Additive uptake with Langmuir kinetics and a Nernst layer in series

An additive that adsorbs on an electrode passes two steps in sequence: it crosses a depleted layer of solution, and then it attaches to a free site. For irreversible attachment to a surface that starts clean, with a quasi-steady diffusion layer, the fractional coverage θ reached at time t obeys

    k c t = −ln(1 − θ) + Da θ,    with Da = kΓδ/D.

Here c is the bulk concentration of the additive, k its adsorption rate constant, Γ the adsorbed amount per area at saturation, D the diffusion coefficient and δ the thickness of the Nernst layer. The dimensionless group Da is the Damköhler number.

1. Conventions and premises

The electrode is the plane z = 0 and the solution fills z > 0. A jet strikes the electrode at right angles, with its axis at r = 0. The local concentration of the additive is C, and its value in the solution at the wall is c_s. The additive flux J is counted positive toward the electrode.

Concentrations are in mol/m³, Γ is in mol/m², D in m²/s and k in m³/(mol s). With this convention kc is a rate and kΓ is a velocity. The adsorbed amount per area is Γθ.

P1, flow. The flow is steady, incompressible, axially symmetric and free of swirl, and no liquid passes through the wall. Wherever C differs from c, the radial velocity has the stagnation-point form v_r = A r z with a constant A > 0. This field vanishes at the wall and has the wall shear rate A r, so A measures the strength of the jet. In the equations we continue this form to z → ∞.

P2, transport. The additive is a single dilute species with constant D. It moves by diffusion and convection, with no migration in an electric field and no reaction in the solution. Far from the wall C tends to the constant value c and its gradient tends to zero.

P3, attachment. The surface has identical, independent sites, each of which holds one molecule. The rate of attachment is proportional to the concentration at the wall and to the fraction of free sites:

    dθ/dt = k c_s (1 − θ).    (1)

Temperature and electrode potential are fixed, and k and Γ are constants. The model has no desorption, no burial or decomposition of the adsorbate and no competing adsorbate. The surface keeps its position and its area.

P4, start. At t = 0 the coverage is zero everywhere and the concentration does not depend on r.

P5, quasi-steady layer. At each instant, including t = 0, the concentration profile is the steady profile that belongs to the momentary value of c_s.

Sections 2 to 6 use all five premises. Section 7 drops P5 and bounds the change that this makes in the time needed to reach a given coverage.

2. The Nernst layer under the jet

The continuity equation for an incompressible, axially symmetric flow is

    (1/r) ∂(r v_r)/∂r + ∂v_z/∂z = 0.

With v_r = A r z the first term equals 2Az. Integrating from the wall, where v_z = 0, gives

    v_z = −A z².    (2)

The axial velocity points toward the electrode and does not depend on r. Neither do the wall condition, the far concentration or the initial state. We therefore take the solution in which C and θ are independent of r. Radial convection and radial diffusion then drop out of the convection-diffusion equation, which becomes

    ∂C/∂t − A z² ∂C/∂z = D ∂²C/∂z².    (3)

At the wall the liquid is at rest, so the flux there is diffusive. Each molecule that arrives is added to the adsorbed layer. Combined with (1), this balance reads

    J = D (∂C/∂z at z = 0) = Γ dθ/dt = kΓ c_s (1 − θ).    (4)

Under P5 we omit ∂C/∂t from (3). The gradient p = ∂C/∂z then satisfies D ∂p/∂z = −A z² p. This equation separates, and its solution with the wall value p = J/D is

    p = (J/D) exp(−z³/ℓ³),    with ℓ = (3D/A)^(1/3).    (5)

The integral of p from the wall to infinity is the concentration difference c − c_s. With the substitution x = z/ℓ we find

    c − c_s = (J/D) ℓ G,    with G = ∫₀^∞ exp(−x³) dx.

The further substitution y = x³ turns G into one third of Euler's gamma function at 1/3, which is the gamma function at 4/3. Its value is G = 0.8930. We define the thickness of the Nernst layer as

    δ = G ℓ = G (3D/A)^(1/3),    (6)

and the flux becomes

    J = D (c − c_s)/δ.    (7)

Equation (7) has the form of Fick's law for a stagnant film of thickness δ, and convection enters through the value of δ. According to (6), δ does not depend on r, c, c_s or θ. It is therefore one constant for the whole uptake.

Integrating (5) from z to infinity gives the profile itself:

    C = c − (c − c_s) g(z),    with g(z) = (1/δ) ∫ from z to ∞ of exp(−s³/ℓ³) ds.    (8)

The function g falls from 1 at the wall to 0 far away. Its slope at the wall is −1/δ, so the tangent to the profile at the wall reaches the bulk concentration at z = δ.

3. The two steps in series

The flux through the layer, (7), and the flux onto the sites, (4), are the same flux:

    D (c − c_s)/δ = kΓ c_s (1 − θ).

We multiply by δ/D and introduce

    Da = kΓδ/D.    (9)

This number is the ratio of the attachment velocity on the clean surface, kΓ, to the mass-transfer velocity, D/δ. The balance now reads c − c_s = Da c_s (1 − θ). It is linear in c_s, with the solution

    c_s = c / [1 + Da (1 − θ)].    (10)

The wall concentration starts at c/(1 + Da) and rises toward c as the free sites are used up. Inserting (10) into (4) and dividing numerator and denominator by kΓ(1 − θ) gives

    J = c / [δ/D + 1/(kΓ(1 − θ))].    (11)

We call the two terms in the denominator the transport resistance, δ/D, and the surface resistance, 1/(kΓ(1 − θ)). They add because the same flux passes both steps. The transport resistance is constant, while the surface resistance grows without limit as θ approaches 1. Their ratio, transport to surface, is Da(1 − θ).

Inserting (10) into (1) eliminates c_s and leaves a closed equation for the coverage:

    dθ/dt = k c (1 − θ) / [1 + Da (1 − θ)].    (12)

4. Integration

For θ < 1 the right side of (12) is positive, so we can divide by it and separate the variables:

    k c dt = [1/(1 − θ) + Da] dθ.

By P2 and P3 the product kc is constant, and by (6) and (9) so is Da. We integrate the left side from 0 to t and the right side from the initial coverage 0 to θ. The first term in the bracket gives −ln(1 − θ) and the second gives Da θ. The result is

    k c t = −ln(1 − θ) + Da θ.    (13)

The right side of (13) is zero at θ = 0, increases strictly with θ and diverges as θ → 1. Each time t ≥ 0 therefore belongs to one coverage in the interval 0 ≤ θ < 1, and saturation is approached without being reached at a finite time.

Dividing (13) by kc gives the same result in terms of two time scales:

    t = −t_k ln(1 − θ) + t_d θ,    with t_k = 1/(kc) and t_d = Γδ/(Dc).    (14)

The kinetic time t_k is the time constant that (1) would have with the bulk concentration at the wall. The delivery time t_d is the time in which the limiting flux Dc/δ, which is (7) with c_s = 0, supplies the amount Γ. Their ratio is t_d/t_k = Da.

According to (14), the time needed to reach a coverage is the sum of two times: the time that attachment would take with no depletion, and the time that transport would take with a perfect sink at the wall. Both are positive for θ > 0, so each is less than t. For t > 0 the coverage consequently lies below both 1 − exp(−t/t_k) and t/t_d.

To obtain θ as a function of t, we write τ = kct and u = Da(1 − θ), with Da > 0. Then Da θ = Da − u and ln(1 − θ) = ln(u/Da), and (13) becomes

    ln u + u = ln Da + Da − τ.

Taking the exponential of both sides gives u exp(u) = Da exp(Da − τ). The Lambert function W is defined by W(x) exp(W(x)) = x, and for positive x it has one real value, which is positive. Hence u = W(Da exp(Da − τ)), and

    θ = 1 − W(Da exp(Da − τ))/Da.    (15)

The same value of u gives the wall concentration through (10), as c_s = c/(1 + u), and the flux through (7), as J = (Dc/δ) u/(1 + u).

5. Limits and stages of the uptake

Fast transport. If Da → 0 at fixed t_k, the last term of (13) disappears and

    θ = 1 − exp(−kct).    (16)

This is the solution of (1) with c_s = c. It contains neither D nor δ, so in this limit the uptake does not depend on the jet.

Fast attachment. Dividing (14) by t_d gives t/t_d = θ − ln(1 − θ)/Da. If Da → ∞ at fixed t_d, the logarithmic term vanishes for each fixed θ < 1. The coverage then tends to

    θ = t/t_d for t < t_d,    θ = 1 for t ≥ t_d.    (17)

This ramp does not contain k.

Early stage. At θ = 0, equation (12) gives the initial slope

    dθ/dt = kc/(1 + Da) = 1/(t_k + t_d).    (18)

Transport thus lowers the initial rate by the factor 1 + Da.

Crossover. The two resistances in (11) are equal when Da(1 − θ) = 1. For Da > 1 this happens during the uptake, at a coverage θ* and a time t* that follow from (14):

    θ* = 1 − 1/Da,    t* = t_k (ln Da + Da − 1).    (19)

At that moment (10) gives c_s = c/2. Before t* the transport resistance is the larger one, and after t* the surface resistance is. For Da ≤ 1 the surface resistance is the larger one at every θ > 0.

Late stage. Solving (14) for the logarithm and taking the exponential gives 1 − θ = exp[−(t − t_d θ)/t_k]. Writing t_d θ = t_d − t_d(1 − θ) turns this into

    1 − θ = exp[−(t − t_d)/t_k] × exp[−Da(1 − θ)].    (20)

The last factor tends to 1 as θ → 1. For any finite Da the free fraction therefore ends by decaying with the time constant t_k. The late part of the curve is the curve (16) delayed by t_d.

6. Separating attachment from transport

Concentration and time enter (13) through the product ct, and Da does not contain c. Curves of θ against ct for different concentrations therefore coincide, whatever the value of Da. A rate of uptake proportional to c is thus no evidence that attachment controls the rate.

To see what a neglect of transport does to the rate constant, we define the apparent constant k_app = −ln(1 − θ)/(ct). This is the value obtained by reading one point of the curve with (16). We also define

    X = −ln(1 − θ)/θ = 1 + θ/2 + θ²/3 + …

All terms of the series are positive, so X increases with θ, from 1 at θ → 0 to infinity at θ → 1. Equation (13) becomes kct = θ(X + Da), and therefore

    k_app = k X/(X + Da).    (21)

For Da > 0 the apparent constant is smaller than k. It rises from k/(1 + Da) toward k as the surface fills, although the true constant does not change.

Dividing kct = θ(X + Da) by kθ gives a linear relation:

    c t/θ = X/k + Γδ/D.    (22)

A plot of ct/θ against X is a straight line with the slope 1/k and, extrapolated to X = 0, the intercept Γδ/D. The intercept divided by the slope is Da. One uptake curve θ(t) at known c thus determines both k and Da. If D and δ are known as well, the intercept determines Γ.

The jet provides a second separation. Inserting (6) into (14) gives

    t = −ln(1 − θ)/(kc) + θ (GΓ/c) [3/(D²A)]^(1/3).    (23)

At fixed θ the time is a linear function of A^(−1/3). Its intercept at A^(−1/3) = 0 is the kinetic part of the time, which no increase of the jet strength removes. Multiplying A by 8 halves δ, Da and t_d and leaves t_k unchanged.

7. A bound on the error of the quasi-steady premise

We now keep P1 to P4 and use the time-dependent equation (3) in full. The quantities δ and g keep their definitions (6) and (8). Let w = c − C be the local deficit of additive. In place of P5 we require that the initial deficit satisfy 0 ≤ w ≤ c g(z). This condition admits the uniform solution, w = 0, and also the quasi-steady profile (8).

The deficit obeys the same equation (3) as C. We introduce the factor φ(z) = exp(z³/ℓ³), whose derivative is (A z²/D) φ by the definition of ℓ in (5). Multiplying the equation for w by φ puts it in the form

    φ ∂w/∂t = D ∂/∂z (φ ∂w/∂z).    (24)

Next we define the weighted deficit per area,

    S(t) = ∫₀^∞ φ g w dz.

We multiply (24) by g, integrate over z and integrate the right side by parts:

    dS/dt = D [φ g ∂w/∂z] from 0 to ∞ − D ∫₀^∞ φ (dg/dz) (∂w/∂z) dz.

The bracket vanishes at infinity for the following reason. Inserting the factor s²/z² ≥ 1 under the integral in (8) makes it elementary and shows that φg ≤ ℓ³/(3δz²), and the gradient of w tends to zero by P2. At the wall φ = g = 1 and D ∂w/∂z = −J, so the first term on the right equals +J.

In the second term, (8) gives φ dg/dz = −1/δ. The remaining integral of ∂w/∂z is −(c − c_s). Together these give

    dS/dt = J − D (c − c_s)/δ.    (25)

Equation (25) replaces (7). The flux onto the surface differs from the Nernst flux by the rate at which the weighted deficit grows.

Both terms on the right can be integrated over time without knowing c_s(t). By (4), the time integral of J is Γθ. By (1), c_s dt = dθ/[k(1 − θ)], so the time integral of c_s is −ln(1 − θ)/k. Hence

    S(t) − S(0) = Γθ − (D/δ) [c t + ln(1 − θ)/k].

Multiplying by δ/(Dc) and solving for t gives

    t = t_qs(θ) − δ [S(t) − S(0)]/(Dc),    (26)

where t_qs(θ) = −t_k ln(1 − θ) + t_d θ is the quasi-steady time (14). The whole effect of dropping P5 is contained in the last term.

To bound S we use the comparison principle for linear parabolic equations: a lower and an upper solution that are ordered initially, far from the wall and in the wall condition stay ordered. The wall condition (4) has the form D ∂C/∂z = hC with h = kΓ(1 − θ). The principle requires h ≥ 0, which holds because (1) makes 1 − θ the exponential of −k ∫ c_s dt. The constants 0 and c are then a lower and an upper solution, so 0 ≤ C ≤ c.

It follows that w ≥ 0 everywhere and that w ≤ c at the wall. The function c g(z) is a steady solution of (3), equals c at the wall, vanishes far away as w does, and is not below w at t = 0. A second use of the principle gives w ≤ c g(z) at all later times. Inserting both bounds into the definition of S yields

    0 ≤ S ≤ β c δ,    with β = (1/δ) ∫₀^∞ φ g² dz.

In the variable x = z/ℓ neither φ nor g contains a parameter, and δ/ℓ = G, so β is a pure number. Numerical integration gives β = 0.374.

Both S(t) and S(0) lie between 0 and βcδ, so their difference is at most βcδ in magnitude. Equation (26) then gives

    |t − t_qs(θ)| ≤ β δ²/D.    (27)

This bound holds for every coverage and every Da. For a start from the uniform solution S(0) = 0, and (26) also fixes the sign: the coverage θ is reached no later than t_qs and no earlier than t_qs − βδ²/D.

A relative bound follows from −ln(1 − θ) ≥ θ, which gives t_qs ≥ θ(t_k + t_d). With δ²/(D t_d) = cδ/Γ and t_d/(t_k + t_d) = Da/(1 + Da), we obtain for θ > 0

    |t − t_qs|/t_qs ≤ (β/θ) (cδ/Γ) Da/(1 + Da).    (28)

The ratio cδ/Γ compares the additive in a film of bulk solution of thickness δ with the amount in a saturated adsorbed layer. Under P1 to P4 and the stated condition on the initial profile, cδ/Γ ≪ θ is thus sufficient for (13) to give the time with a small relative error.

8. Numerical illustration: MPS on copper in an impinging-jet cell

A clean copper electrode lies under the stagnation region of a jet that carries 3-mercapto-1-propanesulfonate (MPS) at a concentration c = 0.005 mol/m³. We describe it by P1 to P5 with the following assumed parameters, so the results are those of this model and not measured properties of MPS or copper:

    diffusion coefficient    D = 6 × 10⁻¹⁰ m²/s
    saturation amount    Γ = 8 × 10⁻⁶ mol/m²
    adsorption rate constant    k = 30 m³/(mol s)
    jet strength    A = 4 × 10⁵ m⁻¹ s⁻¹

Equations (5) and (6) give ℓ = 16.5 µm and δ = 14.7 µm. The mass-transfer velocity is D/δ = 4.07 × 10⁻⁵ m/s, and the attachment velocity on the clean surface is kΓ = 2.40 × 10⁻⁴ m/s. By (9), Da = 5.90. The two time scales in (14) are t_k = 6.67 s and t_d = 39.3 s.

At the start, (10) gives a wall concentration of 14.5 % of the bulk value. By (11) the initial flux is 1.74 × 10⁻⁷ mol/(m² s), which is 85.5 % of the limiting flux.

The table lists the two parts of the time in (14), their sum t, the wall concentration from (10) and the apparent rate constant from (21).

    θ | kinetic part (s) | transport part (s) | t (s) | c_s/c | k_app/k
    0.1 | 0.70 | 3.93 | 4.63 | 0.159 | 0.152
    0.5 | 4.62 | 19.66 | 24.28 | 0.253 | 0.190
    0.9 | 15.35 | 35.38 | 50.73 | 0.629 | 0.303
    0.99 | 30.70 | 38.92 | 69.62 | 0.944 | 0.441

Since Da > 1, the uptake begins with the transport resistance as the larger one. By (19) the surface resistance overtakes it at θ* = 0.830, which is reached at t* = 44.5 s.

After an exposure of 30 s, equation (15) gives θ = 0.605, whereas (16), which omits depletion, gives 0.989. Reading the time to half coverage with (16) would return k_app = 5.71 m³/(mol s), which is lower than the assumed k by a factor of 5.25.

Because (14) adds a kinetic and a transport time, the coverage (15) stays below both the fast-transport limit (16) and the fast-attachment ramp (17), as the plot shows for t_k = 6.67 s and t_d = 39.3 s (Da = 5.90). The uptake is at first almost linear and lies much closer to the ramp than to (16). Around the crossover at t* = 44.5 s, where the surface resistance becomes the larger one, it bends over into a gradual approach to saturation.

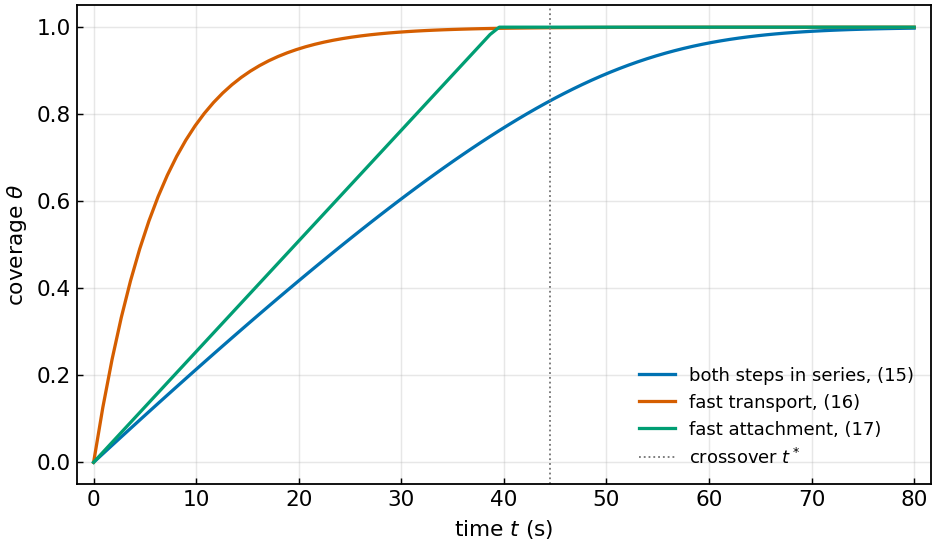

Raising A by a factor of 8 reduces δ to 7.37 µm and Da to 2.95. The time to reach θ = 0.9 then falls from 50.7 s to 33.0 s. By (23), no jet strength brings it below 15.4 s.

At the original jet strength cδ/Γ = 0.00921, and the bound (27) is βδ²/D = 0.14 s. This amounts to 0.56 % of the time to half coverage. If P5 is dropped and the solution is uniform at t = 0, the model therefore reaches half coverage between 24.14 s and 24.28 s.